\section*{Active height in a via with ohmic drop}

\subsection*{Statement}

A straight via of depth $L$ and constant cross-section is filled with electrolyte. The height above its bottom is $h$, and $u=h/L$ runs from $0$ at the bottom to $1$ at the mouth. All quantities depend on $u$ alone. The premises are as follows.

\begin{itemize}
\item The suppressor concentration is $C(u)=C_{\mathrm m}u$, with $C_{\mathrm m}>0$ at the mouth.
\item $E$ is the magnitude of the local cathodic overpotential. A site is active where $e^{bE}>kC$ and passive where $e^{bE}<kC$, with constants $b>0$ and $k>0$.
\item A prescribed current density $j\ge 0$, counted per cross-section of the via, flows from the mouth to the bottom through electrolyte of uniform conductivity $s$.
\item The metal is an equipotential, and the equilibrium potential of the deposition reaction is uniform along the via.
\item The mouth is passive by a margin $P>0$: its overpotential is $P$ below the breakdown threshold there.
\end{itemize}

The via is then active from the bottom up to the height $Lu_*$ and passive from there to the mouth, with
\begin{equation}
u_*=-\frac{W_0\!\left(-y\,e^{-bP-y}\right)}{y},\qquad y=\frac{bjL}{s}.
\label{eq:main}
\end{equation}
Here $W_0$ is the principal real branch of the Lambert function: $w=W_0(x)$ solves $we^{w}=x$ with $w\ge -1$, for $x\ge -1/e$. At $y=0$ the formula is read as its limit, $u_*=e^{-bP}$. The transition depth, measured down from the mouth, is $L(1-u_*)$.

The problems below prove this statement, draw its consequences and apply it to a copper via.

\subsection*{Problem 1: The threshold along the via}

Find the overpotential $E_{\mathrm c}(u)$ at which a site at $u$ breaks down, and the transition height without ohmic drop.

\textbf{Answer.}
\begin{equation}
E_{\mathrm c}(u)=E_{\mathrm c}(1)+\frac{\ln u}{b},\qquad u_*=e^{-bP}\quad (j=0).
\label{eq:threshold}
\end{equation}

\textbf{Proof.} At the threshold $e^{bE_{\mathrm c}}=kC_{\mathrm m}u$. The logarithm gives $bE_{\mathrm c}(u)=\ln(kC_{\mathrm m})+\ln u$, and $u=1$ identifies $\ln(kC_{\mathrm m})$ as $bE_{\mathrm c}(1)$. The threshold therefore falls towards the bottom, where the suppressor vanishes.

Without current the overpotential has its mouth value $E_{\mathrm c}(1)-P$ everywhere. Equating it to $E_{\mathrm c}(u)$ gives $\ln u=-bP$. Below this height the threshold is lower than the overpotential, so the site is active; above it the order is reversed.

\subsection*{Problem 2: The overpotential along the via}

Find $E(u)$ when the current density $j$ flows to the bottom.

\textbf{Answer.}
\begin{equation}
E(u)=E_{\mathrm c}(1)-P-\frac{jL}{s}(1-u).
\label{eq:profile}
\end{equation}

\textbf{Proof.} Let $\varphi$ be the potential of the electrolyte, $V$ that of the metal and $U$ the equilibrium potential, with $V$ and $U$ taken against one common reference. The overpotential $V-\varphi-U$ is negative for deposition, so its magnitude is
\begin{equation}
E=\varphi-V+U .
\end{equation}
Since $V$ and $U$ are uniform, $E$ changes along the via by the same amount as $\varphi$.

The current flows downwards, towards smaller $h$. Ohm's law then reads $j=s\,d\varphi/dh$, or $d\varphi/du=jL/s$. Integration from $u$ to $1$ gives
\begin{equation}
E(1)-E(u)=\int_u^1\frac{jL}{s}\,du'=\frac{jL}{s}(1-u).
\end{equation}
The margin at the mouth supplies $E(1)=E_{\mathrm c}(1)-P$, which completes \eqref{eq:profile}.

\subsection*{Problem 3: One transition}

Show that exactly one transition lies between bottom and mouth, that the active part is below it, and that $yu_*<1$.

\textbf{Answer.} The transition is the single zero in $0<u<1$ of
\begin{equation}
g(u)=b\,[E_{\mathrm c}(u)-E(u)]=\ln u+bP+y(1-u).
\label{eq:g}
\end{equation}
A site is active where $g<0$ and passive where $g>0$.

\textbf{Proof.} Subtracting \eqref{eq:profile} from \eqref{eq:threshold} and multiplying by $b$ gives \eqref{eq:g}.

\emph{Existence.} As $u\to 0$, $g\to-\infty$. At the mouth $g(1)=bP>0$. Since $g$ is continuous, it has a zero $u_*$ in between.

\emph{Uniqueness.} The second derivative is
\begin{equation}
g''(u)=-\frac{1}{u^2}<0,
\end{equation}
so $g$ is concave and lies on or above each of its chords. The chord from $(u_*,0)$ to $(1,bP)$ is positive for $u>u_*$, hence $g>0$ there. Suppose that $g(u_1)\ge 0$ for some $u_1<u_*$. The chord from $u_1$ to the mouth would then be positive at $u_*$, which contradicts $g(u_*)=0$. Hence $g<0$ for $0<u<u_*$. At $u=0$ itself $C=0$ and $e^{bE}>0$, so the bottom is active too.

\emph{Slope.} A concave function lies on or below its tangents. The tangent at $u_*$, taken at the mouth, gives $g'(u_*)(1-u_*)\ge bP>0$. Since $g'(u)=1/u-y$, it follows that
\begin{equation}
yu_*<1.
\label{eq:slope}
\end{equation}

\subsection*{Problem 4: The closed form}

Solve $g(u_*)=0$, choose the branch, and take the limit $y\to 0$.

\textbf{Answer.} The solution is \eqref{eq:main}, and it tends to $e^{-bP}$.

\textbf{Proof.} The exponential of $g(u_*)=0$ is
\begin{equation}
u_*=e^{-bP-y(1-u_*)}.
\label{eq:fixed}
\end{equation}
For $y>0$, multiplication by $-y\,e^{-yu_*}$ collects the unknown on one side:
\begin{equation}
(-yu_*)\,e^{-yu_*}=-y\,e^{-bP-y}.
\end{equation}
This has the form $we^w=x$ with $w=-yu_*$. By \eqref{eq:slope}, $w>-1$, which selects $W_0$. Division by $-y$ gives \eqref{eq:main}.

The argument lies in the domain of $W_0$: the maximum of $ye^{-y}$ is $1/e$, at $y=1$, and the factor $e^{-bP}$ is less than $1$.

For small $x$ the defining equation gives $W_0(x)/x=e^{-W_0(x)}\to 1$. With $x=-y\,e^{-bP-y}$ this yields $u_*\to e^{-bP}$ as $y\to 0$, in agreement with Problem 1.

\subsection*{Problem 5: Current taken by the active side wall}

Let the passive wall take no current, while the active wall takes part of it. The axial current density is then $i(u)=j$ for $u\ge u_*$ and $0\le i(u)\le j$ for $u<u_*$. Show that the transition stays where it was.

\textbf{Answer.} Equation \eqref{eq:main} holds unchanged, with $j$ read as the axial current density that enters at the mouth.

\textbf{Proof.} The overpotential is now
\begin{equation}
E(u)=E_{\mathrm c}(1)-P-\frac{L}{s}\int_u^1 i(u')\,du'.
\end{equation}
For $u\ge u_*$ the integral is $j(1-u)$, as before. The function $g$ is unchanged there, with its zero at $u_*$ and positive values above it.

For $u<u_*$ the integral is at most $j(1-u)$. The overpotential is therefore at least that of \eqref{eq:profile}, and a site that was active remains active. The division into an active lower part and a passive upper part is consistent. A division at another height would require another zero of \eqref{eq:g}, which Problem 3 excludes.

As an example, let the axial current fall linearly, $i=ju/u_*$ for $u<u_*$. The drop from mouth to bottom is then
\begin{equation}
\frac{jL}{s}\left[(1-u_*)+\int_0^{u_*}\frac{u}{u_*}\,du\right]=\frac{jL}{s}\left(1-\frac{u_*}{2}\right).
\label{eq:linear}
\end{equation}

\subsection*{Problem 6: Bounds and sensitivities}

Find how $u_*$ responds to the ohmic parameter $y$ and to the margin $P$.

\textbf{Answer.} For $y>0$,
\begin{equation}
e^{-bP-y}<u_*<e^{-bP},
\label{eq:bounds}
\end{equation}
\begin{equation}
\frac{\partial u_*}{\partial y}=-\frac{u_*(1-u_*)}{1-yu_*},\qquad
\frac{\partial u_*}{\partial P}=-\frac{b\,u_*}{1-yu_*}.
\label{eq:sens}
\end{equation}

\textbf{Proof.} In \eqref{eq:fixed} the factor $1-u_*$ lies between $0$ and $1$, which gives the bounds. Differentiating $\ln u_*+bP+y(1-u_*)=0$ with respect to $y$ at fixed $P$ gives
\begin{equation}
\left(\frac{1}{u_*}-y\right)\frac{\partial u_*}{\partial y}+1-u_*=0.
\end{equation}
Differentiating with respect to $P$ at fixed $y$ replaces $1-u_*$ by $b$. Solving the two equations gives \eqref{eq:sens}.

By \eqref{eq:slope} both denominators are positive. The active height therefore shrinks when $j$ rises or $s$ falls at fixed $b$, $P$ and $L$. It grows when the mouth overpotential is raised at fixed $j$, because this reduces $P$.

\subsection*{Problem 7: The depth with the greatest active height}

Keep $b$, $P$, $j>0$ and $s$ fixed and vary $L$. Find the depth at which the active height $h_*=Lu_*$ is greatest.

\textbf{Answer.}
\begin{equation}
L_1=\frac{s}{bj},\qquad h_{\max}=-L_1\,W_0\!\left(-e^{-bP-1}\right).
\label{eq:best}
\end{equation}

\textbf{Proof.} Since $L=yL_1$, equation \eqref{eq:main} becomes
\begin{equation}
h_*=-L_1\,W_0\!\left(-y\,e^{-y}e^{-bP}\right).
\end{equation}
$W_0$ increases with its argument, so $h_*$ increases with $ye^{-y}$. The derivative of $ye^{-y}$ is $(1-y)e^{-y}$: the product rises up to $y=1$ and falls beyond. The greatest height thus belongs to $y=1$, that is, to $L=L_1$. In a deeper via the added ohmic drop outweighs the added length.

\subsection*{Problem 8: A vanishing margin}

Find the limit of $u_*$ as $P\to 0$ from above, at fixed $y>0$.

\textbf{Answer.} The limit is $1$ for $y\le 1$. For $y>1$ it is $-W_0(-ye^{-y})/y$, which is less than $1/y$.

\textbf{Proof.} $W_0$ is continuous, so the limit is $-W_0(-ye^{-y})/y$ in both cases. The number $w=-y$ solves $we^w=-ye^{-y}$. For $y\le 1$ it satisfies $w\ge -1$ and is the principal value, so the limit is $1$.

For $y>1$ it lies below $-1$ and belongs to the other real branch. The argument $-ye^{-y}$ is then greater than $-1/e$, so the principal value is greater than $-1$ and the limit is below $1/y$. At $y=2$ it equals 0.203. The active zone thus ends inside the via although the margin at the mouth tends to zero.

\subsection*{Problem 9: A copper via in a low-acid bath}

A copper via is 200 $\mu$m deep. The low-acid bath is represented by a model electrolyte with an assumed conductivity of 5 S/m. The breakdown exponent is assumed to be $b=$ 40 V$^{-1}$, the margin at the mouth $P=$ 20 mV, and the axial current density $j=$ 30 mA/cm$^2$. Find the transition, its response to the mouth overpotential, and the largest current density that keeps the lowest 80 $\mu$m active at the same $b$, $P$, $s$ and $L$.

\textbf{Answer.} In this model the via is active up to 65.0 $\mu$m above the bottom, and the transition depth is 135 $\mu$m below the mouth. The largest current density for the required height is 12.1 mA/cm$^2$.

\textbf{Solution.} If all the current reaches the bottom, the ohmic drop over the full depth is $jL/s=$ 12 mV. The two dimensionless parameters are
\begin{equation}
y=\frac{bjL}{s}\qquad\text{and}\qquad bP,
\end{equation}
with the values 0.480 and 0.800. Equation \eqref{eq:main} gives $u_*=$ 0.325, and multiplication by $L$ gives the stated height. Without ohmic drop the height would be $Le^{-bP}=$ 89.9 $\mu$m, so the drop lowers the transition by 24.9 $\mu$m.

The balance of potentials confirms the root. From mouth to transition the threshold falls by
\begin{equation}
\frac{1}{b}\ln\frac{1}{u_*}=P+\frac{jL}{s}(1-u_*).
\end{equation}
The left side is 28.1 mV. On the right, the margin and an ohmic drop of 8.10 mV add up to the same value.

If the active wall takes current so that the axial current falls linearly to zero at the bottom, the transition stays in place by Problem 5. The drop from mouth to bottom is then 10.1 mV by \eqref{eq:linear}.

At fixed current, \eqref{eq:sens} gives the rise of the transition per unit of mouth overpotential:
\begin{equation}
-L\frac{\partial u_*}{\partial P}=\frac{bLu_*}{1-yu_*}.
\end{equation}
Its value is 3.08 $\mu$m/mV.

For the required height, let $u_{\mathrm t}$ be that height divided by $L$. Here $u_{\mathrm t}=$ 0.400, which is below $e^{-bP}=$ 0.449, so a positive current density is allowed. Solving $g(u_{\mathrm t})=0$ for $y$ and then for $j$ gives
\begin{equation}
j_{\mathrm t}=\frac{s}{bL}\,\frac{-\ln u_{\mathrm t}-bP}{1-u_{\mathrm t}}.
\end{equation}
Since $u_*$ decreases with $y$, every smaller current density leaves a greater active height, and every larger one a smaller height. Hence $j_{\mathrm t}$ is the largest permitted value.

Finally, \eqref{eq:best} gives $L_1=$ 417 $\mu$m at the original current density. The via is shallower than this, so at fixed $b$, $P$, $j$ and $s$ a deeper via would gain active height up to $L_1$, where the height reaches 84.3 $\mu$m.

How does the active height change with the depth of the via, and does the best depth depend on the margin? The figure shows $h_*=Lu_*$ against $L$ for margins $P$ of 10, 20 and 40 mV, with $b=$ 40 V$^{-1}$, $j=$ 30 mA/cm$^2$ and $s=$ 5 S/m held fixed. A smaller margin gives a greater active height at every depth, but all three curves peak at the same depth $L_1$ and fall beyond it.

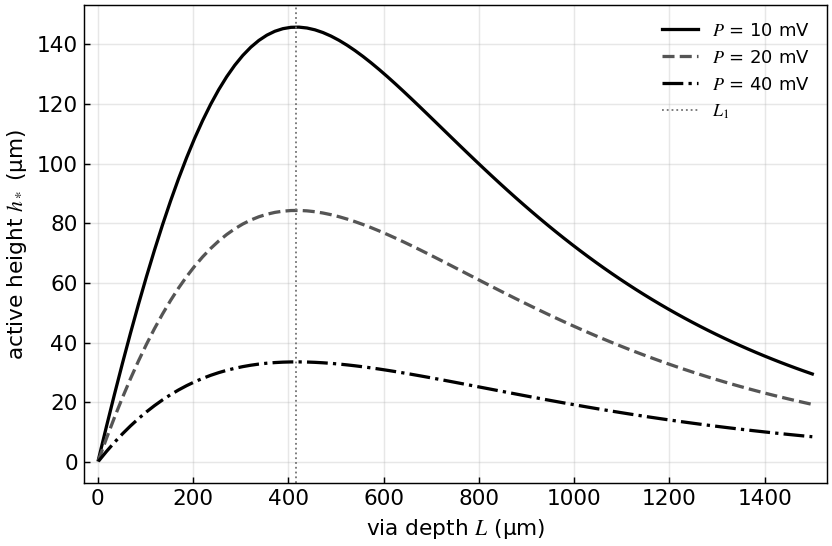

